Dear Elena,

In weak inversion, the electron charge of your undoped double-gate fin has a simple form. Let $t$ be the body thickness, $V_g$ the common voltage of the two gates, and $V$ the electron quasi-Fermi potential at the chosen place along the channel. The magnitude of the electron charge per unit area of one side face, summed over the whole thickness, tends to
\begin{equation}
Q_0=q\,n_i\,t\,\exp\left[\frac{q(V_g-\Delta\phi-V)}{kT}\right],
\label{target}
\end{equation}
and the subthreshold swing tends to $S_0=\ln(10)\,kT/q$. The oxide thickness appears in neither expression. I derive both from Poisson's equation, with a bound on the error of the charge formula, and then put in numbers for a thin silicon fin.

\section*{Premises and conventions}

The coordinate $x$ runs across the body from one oxide interface at $-t/2$ to the other at $t/2$, and $y$ runs from source to drain. The symbol $q$ is the positive elementary charge. The premises are these.

\begin{enumerate}
\item The channel is long and the fin is uniform along its height. The potential $\psi$ then varies so slowly along these two directions that their second derivatives are dropped from Poisson's equation. The quasi-Fermi potential $V$ depends on $y$ alone. It is zero at the source and $V_{ds}>0$ at the drain.
\item The body has no dopants, and neither the oxides nor the interfaces hold charge. The two oxides have equal thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$, and the two gates are identical.
\item Electrons obey classical Boltzmann statistics with a uniform intrinsic density $n_i$. Hole charge is omitted. Quantum confinement is not part of the model.
\item The temperature is uniform, and the electron mobility $\mu$ is a constant.
\end{enumerate}

I define $\psi$ so that $-q\psi$ is the intrinsic level, measured from the source Fermi level. The electron density is then
\begin{equation}
n=n_i\exp\left[\frac{q(\psi-V)}{kT}\right].
\label{density}
\end{equation}
The quantity $\Delta\phi$ is the gate work function minus the work function of intrinsic silicon, divided by $q$. With this convention the voltage across each oxide is $V_g-\Delta\phi-\psi_s$, where $\psi_s$ is the potential at the silicon surface.

\section*{The equation across the body}

The charge density is $-qn$, so Poisson's equation reads $\psi''=qn/\varepsilon_s$, with $\varepsilon_s$ the permittivity of silicon and primes denoting derivatives in $x$. It is convenient to measure potentials in units of $kT/q$:
\begin{equation}
u=\frac{q(\psi-V)}{kT},\qquad
G=\frac{q(V_g-\Delta\phi-V)}{kT},\qquad
\lambda^2=\frac{\varepsilon_s kT}{q^2n_i}.
\label{scaled}
\end{equation}
Since $V$ does not depend on $x$, Poisson's equation becomes
\begin{equation}
u''=\frac{e^{u}}{\lambda^2}.
\label{poisson}
\end{equation}

The displacement is continuous at each interface, because there is no interface charge. The field in each oxide is uniform, because there is no oxide charge. With $C_{ox}=\varepsilon_{ox}/t_{ox}$, the condition at the right interface is therefore
\begin{equation}
\varepsilon_s u'(t/2)=C_{ox}\,[G-u(t/2)],
\label{boundary}
\end{equation}
and the left interface has the same condition with $-u'(-t/2)$ in place of $u'(t/2)$.

These conditions admit at most one solution. Suppose there were two, with difference $w$. By the mean value theorem, $w''=c(x)\,w$ with $c(x)>0$, since the exponential is an increasing function. Multiply by $w$, integrate over the body, and use the two boundary conditions for the difference:
\begin{equation}
\int_{-t/2}^{t/2}\left(c\,w^2+w'^2\right)dx
+\frac{C_{ox}}{\varepsilon_s}\left[w^2(t/2)+w^2(-t/2)\right]=0.
\label{unique}
\end{equation}
Every term is non-negative, so $w=0$. Any function that satisfies the equation and both boundary conditions is thus the solution, and I may look for it among the even functions.

\section*{Solving for the potential}

For an even function $u'(0)=0$. Write $u_0=u(0)$ and multiply (\ref{poisson}) by $u'$. Both sides are then total derivatives, and integration from the centre gives
\begin{equation}
u'^2=\frac{2}{\lambda^2}\left(e^{u}-e^{u_0}\right).
\label{firstintegral}
\end{equation}
Now substitute $e^{u-u_0}=1/\cos^2\theta$, with $\theta=0$ at the centre. This means $u=u_0-2\ln\cos\theta$ and $u'=2\theta'\tan\theta$. The right side of (\ref{firstintegral}) becomes $(2/\lambda^2)\,e^{u_0}\tan^2\theta$, so for $x>0$
\begin{equation}
\theta'=\frac{e^{u_0/2}}{\sqrt{2}\,\lambda}.
\label{theta}
\end{equation}
The angle grows linearly with $x$. Let $\beta$ be its value at the surface, with $0<\beta<\pi/2$ so that the potential is finite throughout the body. Then $\theta=2\beta x/t$, and (\ref{theta}) gives $e^{u_0}=8\beta^2\lambda^2/t^2$. The potential is
\begin{equation}
u(x)=\ln\frac{8\beta^2\lambda^2}{t^2}-2\ln\cos\frac{2\beta x}{t}.
\label{profile}
\end{equation}
You can confirm it by differentiating twice: $u''=(8\beta^2/t^2)/\cos^2(2\beta x/t)$, which equals $e^u/\lambda^2$ at every $x$ in the body, including the centre.

The gate voltage fixes $\beta$. From (\ref{profile}), the surface slope is $u'(t/2)=(4\beta/t)\tan\beta$. Define the ratio
\begin{equation}
r=\frac{\varepsilon_s t_{ox}}{\varepsilon_{ox}t}.
\label{ratio}
\end{equation}
The boundary condition (\ref{boundary}) then becomes
\begin{equation}
G=\ln\frac{8\lambda^2}{t^2}+2\ln\beta-2\ln\cos\beta+4r\beta\tan\beta.
\label{gate}
\end{equation}
Each term containing $\beta$ increases with $\beta$. Their sum runs from minus infinity to plus infinity as $\beta$ goes from $0$ to $\pi/2$. Every gate voltage therefore has one $\beta$, and lowering the gate voltage moves $\beta$ toward zero.

\section*{The charge}

The charge follows by integrating Poisson's equation across the body:
\begin{equation}
Q=q\int_{-t/2}^{t/2}n\,dx
=2\varepsilon_s\psi'(t/2)
=\frac{8\varepsilon_s kT}{q\,t}\,\beta\tan\beta.
\label{charge}
\end{equation}
The factor 2 in the middle expression counts the field lines entering through both faces.

To compare this with (\ref{target}), take the exponential of (\ref{gate}) and multiply by $q n_i t$. Because $q n_i\lambda^2=\varepsilon_s kT/q$, the result is
\begin{equation}
Q_0=\frac{8\varepsilon_s kT}{q\,t}\,
\frac{\beta^2}{\cos^2\beta}\,e^{4r\beta\tan\beta}.
\label{qzero}
\end{equation}
Divide (\ref{charge}) by (\ref{qzero}) and use $\sin\beta\cos\beta=\frac12\sin2\beta$:
\begin{equation}
\frac{Q}{Q_0}=\frac{\sin 2\beta}{2\beta}\;e^{-4r\beta\tan\beta}.
\label{quotient}
\end{equation}
No approximation has been made between the premises and this quotient. Its two factors have separate meanings. The first comes from the bending of the potential inside the silicon. The second comes from the voltage across the oxide, since (\ref{charge}) gives
\begin{equation}
4r\beta\tan\beta=\frac{q}{kT}\,\frac{Q}{2C_{ox}}.
\label{oxidedrop}
\end{equation}
Each gate balances half of the charge, which is why $2C_{ox}$ appears.

As $\beta\to0$ both factors tend to one, and $Q\to Q_0$. The potential difference between surface and centre is $-2\ln\cos\beta$ in units of $kT/q$, and it tends to zero as well. So does the oxide voltage. The whole body then follows the gate, with $\psi=V_g-\Delta\phi$ at every depth. A uniform density over a thickness $t$ gives the factor $t$ in (\ref{target}), and the vanishing oxide voltage removes $t_{ox}$.

\section*{How weak is weak inversion?}

A limit in $\beta$ is of little use to you at the bench, because $\beta$ is not a knob. The error can be bounded by quantities known in advance. Define
\begin{equation}
b^2=\frac{q\,t\,Q_0}{8\varepsilon_s kT},
\label{bdef}
\end{equation}
so that (\ref{qzero}) reads
\begin{equation}
\frac{\beta^2}{\cos^2\beta}\,e^{4r\beta\tan\beta}=b^2.
\label{bbeta}
\end{equation}
The exponential is at least one, hence $\beta^2/\cos^2\beta\le b^2$, and therefore also $\beta^2\le b^2$. Moreover $\sin\beta\cos\beta\le\beta$, which after multiplication by $\beta/\cos^2\beta$ says
\begin{equation}
\beta\tan\beta\le\frac{\beta^2}{\cos^2\beta}\le b^2.
\label{tanbound}
\end{equation}
Now use two elementary inequalities, $\sin z/z\ge1-z^2/6$ with $z=2\beta$, and $e^{-z}\ge1-z$ with $z=4r\beta\tan\beta$. The two factors of (\ref{quotient}) are at least $1-\frac23b^2$ and $1-4rb^2$. When the sum of the two subtracted terms is below one, both lower bounds are positive and may be multiplied. Their product is no smaller than one minus the sum. When the sum is one or more, the resulting bound is trivial because $Q>0$. In either case
\begin{equation}
1-\eta\le\frac{Q}{Q_0}<1,
\qquad
\eta=\frac{qQ_0}{kT}\left(\frac{1}{2C_{ox}}+\frac{t}{12\varepsilon_s}\right),
\label{sandwich}
\end{equation}
where $\eta=(4r+\frac23)b^2$ has been rewritten with (\ref{ratio}) and (\ref{bdef}).

This gives weak inversion a definite meaning here: $\eta\ll1$. The estimate is made from $Q_0$, so you need not solve (\ref{gate}) to apply it. The oxide thickness enters through $\eta$. It changes the range of gate voltages in which (\ref{target}) holds to a chosen accuracy, but not the limiting charge itself. The same is true of the silicon permittivity. Along the channel $Q_0$ falls as $V$ rises, so a small $\eta$ at the source guarantees a smaller one everywhere toward the drain.

\section*{The swing of the charge}

At fixed $V$, a change of gate voltage is $dV_g=(kT/q)\,dG$. The gate voltage needed per decade of charge is therefore $\ln(10)(kT/q)\,m$, with
\begin{equation}
m=\frac{dG}{d\ln Q}.
\label{mdef}
\end{equation}
Differentiate (\ref{gate}) and the logarithm of (\ref{charge}) with respect to $\beta$. The logarithmic terms of (\ref{gate}) give $2/\beta+2\tan\beta$, while
\begin{equation}
\frac{d\ln Q}{d\beta}=\frac1\beta+\frac{1}{\sin\beta\cos\beta}.
\label{dlnq}
\end{equation}
The last term of (\ref{gate}) is proportional to $Q$, so its derivative with respect to $\ln Q$ is the term itself. Putting the pieces together and writing the result with the double angle,
\begin{equation}
m=1+\frac{\sin2\beta-2\beta\cos2\beta}{2\beta+\sin2\beta}
+4r\beta\tan\beta.
\label{mresult}
\end{equation}

With $z=2\beta$, the numerator $\sin z-z\cos z$ vanishes at $z=0$ and has derivative $z\sin z$, which is positive for $0<z<\pi$. The denominator is positive too. Hence $m>1$ at every gate voltage. For small $\beta$ the fraction behaves as $\frac23\beta^2$, so
\begin{equation}
m=1+\left(4r+\frac23\right)\beta^2+O(\beta^4),
\label{mseries}
\end{equation}
and by (\ref{bbeta}) the first correction equals $\eta$ to leading order. One number thus measures both the fractional loss of charge and the fractional increase of the swing.

I also need to know that $m$ grows steadily with $\beta$. The numerator and denominator of the fraction both vanish at $z=0$, and the ratio of their derivatives is $z\sin z/(1+\cos z)=z\tan(z/2)$, an increasing function. By the monotone form of l'H\^opital's rule the fraction increases as well, and the last term of (\ref{mresult}) plainly does.

\section*{From charge to the current you measure}

Your instrument records drain current, not charge at one point. In drift-diffusion transport with the Einstein relation, the magnitude of the electron current density is $q\mu n\,dV/dy$. Integrate it across the thickness and multiply by the fin height $H$ to get $I=\mu HQ\,dV/dy$. In steady state, without generation or recombination, $I$ is the same at every $y$. Integrating over the channel length $L$ gives
\begin{equation}
I=\frac{\mu H}{L}\int_0^{V_{ds}}Q\,dV.
\label{current}
\end{equation}
In weak inversion, insert (\ref{target}):
\begin{equation}
I=\frac{\mu H}{L}\,kT\,n_i t\;
e^{q(V_g-\Delta\phi)/kT}
\left(1-e^{-qV_{ds}/kT}\right).
\label{subcurrent}
\end{equation}
At fixed drain voltage the gate dependence is a pure exponential, hence
\begin{equation}
S=\frac{dV_g}{d\log_{10}I}=\ln(10)\,\frac{kT}{q}=S_0.
\label{ideal}
\end{equation}

The correction for finite charge can be carried through in the same way. The charge depends on $V_g$ and $V$ through their difference. Differentiating (\ref{current}) therefore leaves the two end points,
\begin{equation}
\frac{dI}{dV_g}=\frac{\mu H}{L}\,(Q_s-Q_d),
\label{gm}
\end{equation}
where $Q_s$ and $Q_d$ are the charges at source and drain. At fixed $V_g$, (\ref{mdef}) also gives $Q\,dV=-(kT/q)\,m\,dQ$. Using this in (\ref{current}) and dividing by (\ref{gm}),
\begin{equation}
S=S_0\;
\frac{1}{Q_s-Q_d}\int_{Q_d}^{Q_s}m\,dQ.
\label{average}
\end{equation}
The swing of the current is the ideal swing times the average of $m$ over the charges present in the channel. Since $m$ exceeds one and increases with charge,
\begin{equation}
S_0<S<m_s\,S_0,
\label{swingbounds}
\end{equation}
with $m_s$ the value at the source. This holds for every positive drain voltage under the premises above. As the source goes deeper into weak inversion, $m_s\to1$ and the two bounds close on $S_0$.

\section*{Numbers for a thin silicon fin}

Take a silicon fin of thickness 10 nm at 300 K, biased at $V_g-\Delta\phi=$ 0.3 V, and evaluate the charge at the source, where $V=0$. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute). The remaining parameters are assumed: an intrinsic density $n_i=$ 10¹⁰ cm$^{-3}$, an oxide of relative permittivity 4, and two alternative oxide thicknesses, 1 nm and 2 nm. The charges below belong to this model fin.

The thermal voltage $kT/q$ is 25.85 mV. Equation (\ref{target}) divided by $q$ gives a sheet density of 10.96 electrons per square micrometre, for either oxide. For comparison I solved (\ref{gate}) numerically for $\beta$ and inserted it in (\ref{charge}) and (\ref{mresult}):

\begin{center}
\begin{tabular}{lcc}
\hline
Oxide thickness (nm) & 1 & 2\\
\hline
$Q/q$ from (\ref{charge}) (per square micrometre) & 10.94 & 10.93\\
Error bound $\eta$ (per cent) & 0.15 & 0.25\\
Upper bound $m_sS_0$ (mV per decade) & 59.62 & 59.67\\
\hline
\end{tabular}
\end{center}

Doubling the oxide thickness changes the charge by 0.095 per cent. With the thinner oxide, the potential rises by 21.2 microvolts from the centre of the fin to its surface, and each oxide carries 24.8 microvolts. Both are far below the thermal voltage, so the body is flat and follows the gate.

The sheet density $Q/q$ at the source, where $V=0$, is plotted against $V_g-\Delta\phi$ for the 10 nm fin at 300 K, with the other parameters as above, together with the limit $Q_0/q$. At low gate voltage the curves for the 1 nm and 2 nm oxides merge with the exponential limit. At higher gate voltage both fall below it, and the curve for the thicker oxide falls further.

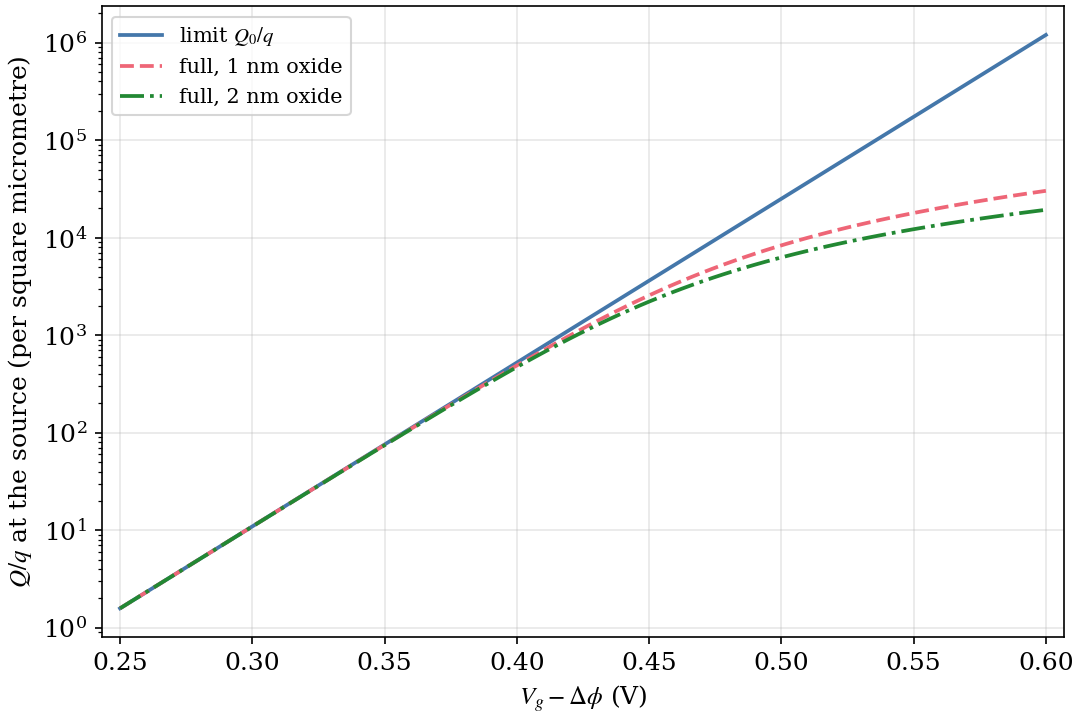

The omission of holes can be checked at zero drain bias, where both carriers share one Fermi level and the ratio of hole to electron density is $e^{-2u}$. It is largest at the centre. With the thicker oxide, holes there are fewer than electrons by 10.1 decades.

The ideal swing at this temperature is
\begin{equation}
S_0=\ln(10)\,\frac{kT}{q},
\label{final}
\end{equation}
which is 59.53 mV per decade. By (\ref{swingbounds}), the current swing of this model fin lies between that value and the upper bound in the table, whatever positive drain voltage you apply.

Yours,\\
Martin